The Gor'kov impurity function

Near the transition temperature the quasiclassical equations of a superconductor reduce to the Ginzburg–Landau equations. We carry out this reduction for a metal with nonmagnetic impurities. The mean free path turns out to enter through a single function χ, which multiplies the gradient coefficient. From χ follow the coherence length, the penetration depth and the mean free path at which a type I superconductor becomes type II.

1. Premises and conventions

We use SI units and write the electron charge as −e, with e > 0. The premises are these.

(a) The metal is three-dimensional and has a spherical Fermi surface, with Fermi wave number k_F and Fermi speed v_F. The density of states per spin and unit volume is N₀ = k_F²/(2π²ħv_F).

(b) Pairing is of s-wave type and is treated in weak-coupling BCS mean-field theory, with an attraction of strength V and a cutoff energy ε_c ≫ k_BT_c.

(c) The impurities are nonmagnetic and randomly placed. They scatter elastically and isotropically, and are treated in the self-consistent Born approximation. The scattering time is τ and the mean free path is l = v_Fτ. The quantities N₀, v_F, V and ε_c are held fixed when τ is varied.

(d) The quasiclassical conditions ħv_Fk_F ≫ ε_c and k_Fl ≫ 1 hold. The magnetic field B = ∇×A acts on the orbital motion, and its coupling to the spin is omitted.

(e) We consider the bulk at a temperature just below T_c, so that t = 1 − T/T_c satisfies 0 < t ≪ 1. We also take t ≪ κ², where κ = λ/ξ is the ratio of the penetration depth to the coherence length, both found in Section 7.

No condition is placed on the ratio of l to the coherence length.

Define the positive Matsubara energies, the scattering energy and the gauge-covariant gradient for a pair of charge −2e by

ε_n = (2n + 1)πk_BT with n = 0, 1, 2, …,  Γ = ħ/(2τ),  D = ∇ + 2ieA/ħ.

We write ε for ε_n when one term of a sum is meant. Angular brackets denote the average over the directions of the Fermi velocity v. On a sphere ⟨v⟩ = 0 and ⟨v_i v_j⟩ = v_F²δ_ij/3.

Under premises (a) to (d) the impurity-averaged Gor'kov equations take the quasiclassical form known as the Eilenberger equations, which are our starting point. They govern a normal propagator g and two anomalous propagators f and f⁺, each a function of position, of the direction of v and of ε:

(ε + Γ⟨g⟩) f + (ħ/2) v·D f = (Δ + Γ⟨f⟩) g,  (1)

(ε + Γ⟨g⟩) f⁺ − (ħ/2) v·D* f⁺ = (Δ* + Γ⟨f⁺⟩) g,  (2)

g² + f f⁺ = 1.  (3)

Here D* = ∇ − 2ieA/ħ, and the root of (3) is chosen so that g = 1 in the normal state. The pair potential Δ and the current density j obey

Δ = N₀V · 2πk_BT Σ ⟨f⟩,  (4)

j = −4πeN₀k_BT Im Σ ⟨v g⟩,  (5)

where the sums run over n ≥ 0, and the sum in (4) stops at ε_n = ε_c.

2. The uniform state and the transition temperature

Let Δ be constant and A = 0. The gradient terms vanish, and (1) gives f/g = (Δ + Γ⟨f⟩)/(ε + Γ⟨g⟩), which does not depend on direction. The same holds for f⁺/g, so by (3) all three propagators are isotropic. The terms Γ⟨g⟩f and Γ⟨f⟩g are then equal and cancel, leaving εf = Δg and εf⁺ = Δ*g. With (3),

f = Δ/√(ε² + |Δ|²),  g = ε/√(ε² + |Δ|²).

The scattering energy has dropped out. The uniform gap and T_c are therefore independent of τ, which is Anderson's theorem for this model.

At T_c we have Δ → 0 and f → Δ/ε. The number of terms in (4) is M ≈ ε_c/(2πk_BT) ≫ 1, and for large M

2πk_BT Σ 1/ε_n = Σ 1/(n + 1/2) → ln(4M) + γ = ln[2 exp(γ) ε_c/(πk_BT)],

where γ is Euler's constant. Equation (4) at T_c thus reads

1/(N₀V) = ln[2 exp(γ) ε_c/(πk_BT_c)].  (6)

Subtracting the two logarithms shows that at any T near T_c we may write 1/(N₀V) = ln(T/T_c) + 2πk_BT Σ 1/ε_n. Inserting this in (4) eliminates V:

Δ ln(T_c/T) + 2πk_BT Σ (⟨f⟩ − Δ/ε_n) = 0.  (7)

The terms of this sum will be found to fall off at least as fast as 1/ε_n². Since ε_c ≫ k_BT_c, we extend it to infinity.

3. Expansion near the transition

We count Δ as a quantity of order √t, and let each application of D supply a further factor of order √t. Section 7 confirms that the solutions have these scales. Write

f = f₁ + f₂ + f₃ + …,

where f_k is of order t^(k/2), and expand f⁺ in the same way. Equation (3) gives g = 1 − f f⁺/2 + …, so g has no first-order term and

g = 1 + g₂ + g₃ + …,  g₂ = −f₁f₁⁺/2,  g₃ = −(f₁f₂⁺ + f₂f₁⁺)/2.  (8)

At each order we first average (1) over directions, which determines ⟨f_k⟩, and then solve for f_k itself.

First order. Equation (1) gives

(ε + Γ) f₁ = Δ + Γ⟨f₁⟩.

Its average is ε⟨f₁⟩ = Δ. The right side does not depend on direction, so f₁ equals its average. Treating (2) alike, we obtain

f₁ = Δ/ε,  f₁⁺ = Δ*/ε,  g₂ = −|Δ|²/(2ε²).  (9)

Second order. The gradient now appears:

(ε + Γ) f₂ + (ħ/2) v·D f₁ = Γ⟨f₂⟩.

Because f₁ is isotropic and ⟨v⟩ = 0, the average of this equation is ε⟨f₂⟩ = 0. The right side therefore vanishes, and

f₂ = −ħ v·DΔ/[2ε(ε + Γ)],  f₂⁺ = +ħ v·(DΔ)*/[2ε(ε + Γ)].  (10)

The mean free path enters at this step. For the isotropic part f₁, scattering out of a given direction is balanced by scattering into it, and the denominator is ε. The part f₂ is odd in v and has zero average, so nothing is scattered back in, and its new denominator is ε + Γ.

Third order. Collecting the terms of (1), including those that contain g₂, gives

(ε + Γ) f₃ + Γ⟨g₂⟩f₁ + (ħ/2) v·D f₂ = Δg₂ + Γ⟨f₁⟩g₂ + Γ⟨f₃⟩.

Both f₁ and g₂ are isotropic, so Γ⟨g₂⟩f₁ cancels Γ⟨f₁⟩g₂. On averaging, the terms Γ⟨f₃⟩ cancel as well:

ε⟨f₃⟩ = Δg₂ − (ħ/2)⟨v·D f₂⟩.

The last term contains ⟨(v·D)²⟩ = Σ_ij ⟨v_i v_j⟩D_iD_j = v_F²D²/3. The components of D do not commute in a magnetic field, but the factor δ_ij removes every product of two different components. With (9) and (10),

⟨f₃⟩ = ħ²v_F² D²Δ/[12ε²(ε + Γ)] − |Δ|²Δ/(2ε³).  (11)

4. The Ginzburg–Landau equation

Since ⟨f₁⟩ = Δ/ε and ⟨f₂⟩ = 0, the bracket in (7) equals ⟨f₃⟩ at this order. We put ln(T_c/T) = t + O(t²). In the sum, which is already of order t^(3/2), we may replace T by T_c. The result is

K D²Δ + tΔ − b|Δ|²Δ = 0,  (12)

with the coefficients

b = πk_BT_c Σ 1/ε_n³,  K = (πk_BT_c ħ²v_F²/6) Σ 1/[ε_n²(ε_n + Γ)].  (13)

To make the sums dimensionless, put ε_n = mπk_BT_c with m = 2n + 1, and define

ρ = Γ/(πk_BT_c) = ħ/(2πk_BT_cτ).  (14)

Removing the even terms from the series for the Riemann zeta function gives Σ 1/m^s = (1 − 2^(−s))ζ(s) for the sum over odd m. We shall need

Σ 1/m² = π²/8,  Σ 1/m³ = 7ζ(3)/8,  Σ 1/m⁴ = π⁴/96.

The quartic coefficient is then

b = 7ζ(3)/[8(πk_BT_c)²],  (15)

which does not contain τ. The gradient coefficient is

K = ħ²v_F² S(ρ)/[6(πk_BT_c)²],  S(ρ) = Σ 1/[m²(m + ρ)].  (16)

Dividing S by its value S(0) = 7ζ(3)/8 for the pure metal gives the central result:

K = K₀ χ(ρ),  K₀ = [7ζ(3)/48] [ħv_F/(πk_BT_c)]²,  (17)

χ(ρ) = [8/(7ζ(3))] Σ_{n≥0} 1/[(2n + 1)²(2n + 1 + ρ)].  (18)

This is the Gor'kov impurity function.

The parameter ρ can be expressed through the BCS coherence length ξ₀ = ħv_F/(πΔ₀), where Δ₀ = π exp(−γ) k_BT_c is the weak-coupling gap at zero temperature. These two relations give ħv_F/(πk_BT_c) = π exp(−γ) ξ₀. With τ = l/v_F, equations (14) and (17) become

ρ = (π/2) exp(−γ) ξ₀/l = 0.882 ξ₀/l,  (19)

√K₀ = π exp(−γ) √(7ζ(3)/48) ξ₀ = 0.739 ξ₀.  (20)

5. The current and the free energy

The terms 1 and g₂ of g are isotropic and contribute nothing to (5). The leading current comes from g₃. Inserting (9) and (10) in (8),

g₃ = ħ v·[Δ* DΔ − Δ (DΔ)*]/[4ε²(ε + Γ)] = iħ v·Im(Δ* DΔ)/[2ε²(ε + Γ)].

Multiplying by v and averaging gives

Im⟨v g₃⟩ = ħv_F² Im(Δ* DΔ)/[6ε²(ε + Γ)].

The frequency sum in (5) is thus the one that defines K in (13), and

j = −(4eN₀K/ħ) Im(Δ* DΔ) = −(4eN₀K/ħ) |Δ|² (∇φ + 2eA/ħ),  (21)

where Δ = |Δ| exp(iφ). The same factor χ therefore multiplies the gradient term of the gap equation and the supercurrent.

Both equations follow from one functional, the Ginzburg–Landau free energy measured from the normal state in zero field:

F = ∫ d³r { N₀[ −t|Δ|² + (b/2)|Δ|⁴ + K|DΔ|² ] + B²/(2μ₀) }.  (22)

Varying Δ* and integrating by parts reproduces (12). To vary A, we use |DΔ|² = (∇|Δ|)² + |Δ|²(∇φ + 2eA/ħ)². The derivative of N₀K|DΔ|² with respect to A is then (4eN₀K/ħ)|Δ|²(∇φ + 2eA/ħ), which is −j by (21). Stationarity of F is therefore Ampère's law, ∇×B = μ₀j. This agreement fixes the prefactor N₀ of the bracket relative to the field energy.

6. Properties of χ

By construction χ(0) = 1. Every term of (18) is positive and decreases with ρ, so χ is positive and strictly decreasing.

Closed form. For ρ > 0 we use the partial fractions

1/[m²(m + ρ)] = 1/(ρm²) − (1/ρ²)[1/m − 1/(m + ρ)].

The digamma function ψ satisfies Σ_{n≥0} [1/(n + α) − 1/(n + β)] = ψ(β) − ψ(α). With m = 2n + 1, the square bracket therefore sums to [ψ(1/2 + ρ/2) − ψ(1/2)]/2, and

χ(ρ) = [8/(7ζ(3))] { π²/(8ρ) − [ψ(1/2 + ρ/2) − ψ(1/2)]/(2ρ²) }.  (23)

Clean limit. For ρ < 1 each factor 1/(m + ρ) can be expanded as 1/m − ρ/m² + …, which gives

χ = 1 − c₁ρ + O(ρ²),  c₁ = (Σ 1/m⁴)/(Σ 1/m³) = π⁴/(84ζ(3)) = 0.965.  (24)

Dirty limit. For large ρ we have ψ(1/2 + ρ/2) = ln(ρ/2) + O(1/ρ²), while ψ(1/2) = −γ − 2 ln 2. Equation (23) becomes

χ = [1/(c₂ρ)] { 1 − 4[ln(2ρ) + γ]/(π²ρ) + O(1/ρ³) },  (25)

c₂ = (Σ 1/m³)/(Σ 1/m²) = 7ζ(3)/π² = 0.853.

With (19), the leading term is

χ → π²/(7ζ(3)ρ) = [2π exp(γ)/(7ζ(3))] l/ξ₀ = 1.33 l/ξ₀.  (26)

Bounds for all ρ. Put y = 1/m. According to (18), χ is the mean of 1/(1 + ρy) taken with weights proportional to 1/m³. With these weights the mean of y is c₁. The function 1/(1 + ρy) is convex in y, so Jensen's inequality gives χ ≥ 1/(1 + c₁ρ).

Equally, c₂χ is the mean of y/(1 + ρy) taken with weights proportional to 1/m², for which the mean of y is c₂. This function is concave in y, so c₂χ ≤ c₂/(1 + c₂ρ). Together,

1 + c₂ρ ≤ 1/χ(ρ) ≤ 1 + c₁ρ.  (27)

Thus 1/χ lies between two straight lines, whose slopes are its own slopes in the dirty and clean limits.

7. Coherence length and penetration depth

In zero field the uniform solution of (12) has |Δ|² = t/b. Writing Δ = √(t/b) Ψ turns (12) into

ξ² D²Ψ + Ψ − |Ψ|²Ψ = 0,  ξ² = K/t.

By (17) and (20) the Ginzburg–Landau coherence length is

ξ = √(K₀χ/t) = 0.739 ξ₀ √(χ/t).  (28)

In a weak field |Δ|² keeps the value t/b to first order in the field. Away from vortices the curl of (21) is then ∇×j = −[8e²N₀Kt/(ħ²b)] B. Combined with Ampère's law and ∇·B = 0, this gives ∇²B = B/λ², where

1/λ² = 8μ₀e²N₀Kt/(ħ²b).  (29)

From (15) and (17), K/b = ħ²v_F²χ/6. Define the London length of the pure metal by 1/λ_L² = (2/3)μ₀e²N₀v_F². Then 1/λ² = 2χt/λ_L², or

λ = λ_L/√(2χt).  (30)

At fixed t, therefore, ξ² is proportional to χ and λ² to 1/χ.

We can now confirm the counting of Section 3. The amplitude enters through |Δ|²/ε_n², which at leading order is at most t/[b(πk_BT_c)²] = 8t/(7ζ(3)), whatever the value of ρ.

To examine the gradient expansion, take A = 0 and Δ proportional to exp(iq·r), and linearize (1) in Δ by setting g = 1. Then

f = (Δ + Γ⟨f⟩)/(ε + Γ + iħv·q/2).

The angular average of the reciprocal of the denominator is (arctan a)/[a(ε + Γ)], with a = ħv_Fq/[2(ε + Γ)]. Averaging and solving for ⟨f⟩ gives, to all orders in q,

⟨f⟩ = Δ/[(ε + Γ) a/arctan a − Γ].  (31)

Since a/arctan a = 1 + a²/3 + O(a⁴), the denominator is ε(1 + p + …), where

p = ħ²v_F²q²/[12ε(ε + Γ)].

The term −pΔ/ε of (31) is the gradient term of (11) with D² = −q². The expansion requires a² ≪ 1 and p ≪ 1, and both quantities are largest at n = 0. At the wave number q = 1/ξ, equations (16) and (28) give for n = 0

p = t/[2(1 + ρ)S],  a² = 3t/[2(1 + ρ)²S].

The sum S exceeds its first term, 1/(1 + ρ). Hence p < t/2 and a² < 3t/2. Both p and a² are proportional to q². At q = 1/λ, the scale on which the field and the current vary, the bounds are therefore p < t/(2κ²) and a² < 3t/(2κ²). The conditions t ≪ 1 and t ≪ κ² of premise (e) thus make |Δ|²/ε_n² small, and p and a² small at both wave numbers, for every value of ρ.

8. The Ginzburg–Landau parameter and the critical fields

In the ratio κ = λ/ξ of (30) and (28) the temperature cancels, and the two factors √χ combine:

κ = κ₀/χ(ρ),  κ₀ = λ_L/√(2K₀) = 0.957 λ_L/ξ₀.  (32)

In the dirty limit, (26) turns (28) and (32) into

ξ² → πħv_Fl/(24k_BT_c t),  κ → [√(42ζ(3))/π²] λ_L/l = 0.720 λ_L/l.  (33)

The thermodynamic critical field B_c is defined by equating B_c²/(2μ₀) to the condensation energy density. For |Δ|² = t/b the latter is N₀t²/(2b), by (22). Hence

B_c = t √(μ₀N₀/b),  (34)

which is independent of the mean free path.

The field B_c2 is the largest uniform field in which the linearized form of (12), −D²Δ = Δ/ξ², has a bounded nonzero solution. The operator −D² is that of the Landau problem for charge −2e, and its lowest eigenvalue is 2eB/ħ. Therefore

B_c2 = ħ/(2eξ²) = ħt/(2eK₀χ).  (35)

Equations (28) and (29) give κ² = ħ²b/(8μ₀e²N₀K²), while (34) and (35) give (B_c2/B_c)² = ħ²b/(4μ₀e²N₀K²). It follows that

B_c2 = √2 κ B_c.  (36)

The superconductor is of type I when B_c2 < B_c and of type II when B_c2 > B_c. Near T_c the boundary is therefore at κ = 1/√2, that is, at the value ρ_b for which

χ(ρ_b) = √2 κ₀.  (37)

The function χ falls continuously and strictly from 1 to 0. For a pure metal of type I, with κ₀ < 1/√2, equation (37) consequently has one root and no other. The bounds (27) enclose it:

[1/(√2κ₀) − 1]/c₁ ≤ ρ_b ≤ [1/(√2κ₀) − 1]/c₂.  (38)

9. Illustration: a model of tantalum-rich Ta–Nb alloys

We represent tantalum containing an atomic fraction x of niobium by an isotropic model metal that obeys the premises of Section 1. Its assumed parameters, taken to be independent of x, are T_c = 4.5 K, v_F = 3.0 × 10⁵ m/s and λ_L = 35 nm. The niobium atoms are taken to be independent scatterers and the sole source of scattering, so that l = l₁/x, with an assumed length l₁ = 2.5 nm. The numbers below are results of this model, not properties established for the real alloy.

For the cutoff we take ε_c/k_B equal to the Debye temperature of tantalum, 240 K (compiled value, Wikipedia). Then k_BT_c/ε_c = 0.019, and (6) corresponds to N₀V = 0.24. The definitions of λ_L and N₀ give k_F = 16.2 nm⁻¹, so that ħv_Fk_F/ε_c = 150, and k_Fl = 410 at the shortest mean free path used below. The inequalities in premises (b) and (d) are thus met.

The pure model metal has ξ₀ = 91.9 nm and, by (32), κ₀ = 0.365. This is below 1/√2, so it is of type I. By (37) it changes type when χ has fallen to 0.516. The bounds (38) place ρ_b between 0.973 and 1.10, and solving (37) with the closed form (23) gives

ρ_b = 0.993.

By (19) the corresponding mean free path is l_b = 81.6 nm, and the niobium content is x_b = l₁/l_b = 3.06 %.

The table follows from (19), (23), (28), (30), (32) and (35) at t = 0.005. At this temperature (34) gives B_c = 0.693 mT for every composition. Since t/κ₀² = 0.038 and κ ≥ κ₀, premise (e) is met in every row.

x (%) | l (nm) | ρ | χ | ξ (nm) | λ (nm) | κ | B_c2 (mT) | type
0 | ∞ | 0 | 1 | 960 | 350 | 0.365 | 0.357 | I
1 | 250 | 0.324 | 0.763 | 838 | 401 | 0.478 | 0.468 | I
2 | 125 | 0.648 | 0.618 | 755 | 445 | 0.590 | 0.578 | I
3.06 | 81.6 | 0.993 | 0.516 | 689 | 487 | 0.707 | 0.693 | boundary
5 | 50 | 1.62 | 0.397 | 605 | 556 | 0.919 | 0.900 | II
10 | 25 | 3.24 | 0.250 | 480 | 699 | 1.46 | 1.43 | II

As niobium is added, ξ shrinks and λ grows by the same factor, so that their product stays fixed while κ and B_c2 rise as 1/χ.

The full result κ = κ₀/χ(ρ) is compared below with its dirty limit (33) as a function of the niobium content, with κ₀ = 0.365, λ_L = 35 nm and l₁ = 2.5 nm held fixed. The full curve rises almost linearly from κ₀ and crosses the type boundary κ = 1/√2 at x_b = 3.06 %. The dirty-limit line starts from zero and lies below the full curve throughout, so it reaches the boundary only at a larger content.

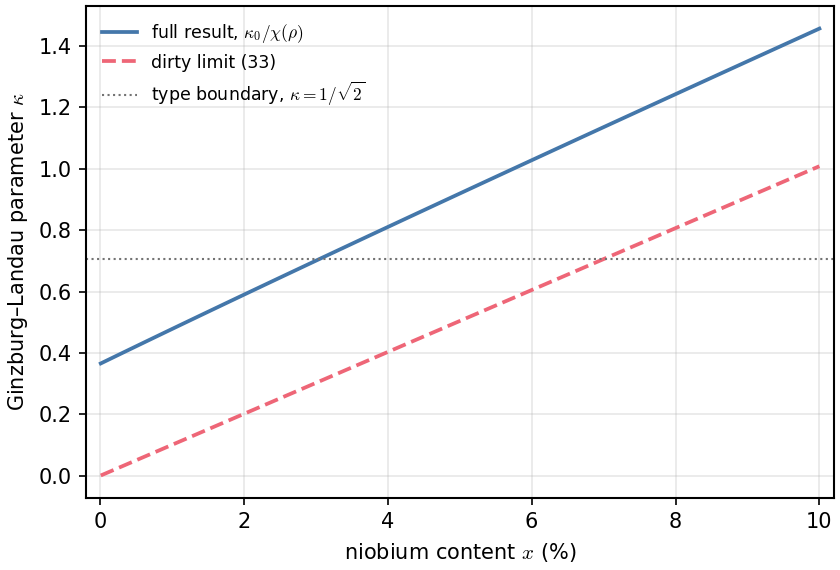

The boundary lies at ρ close to 1, between the ranges of the limiting forms (24) and (26). Setting the dirty-limit expression (33) for κ equal to 1/√2 would place it at x = 7.02 %, more than twice the content obtained from the full function. With the Gor'kov function (18), the model alloy passes from type I to type II at 3.06 % niobium, where the mean free path is 0.89 ξ₀.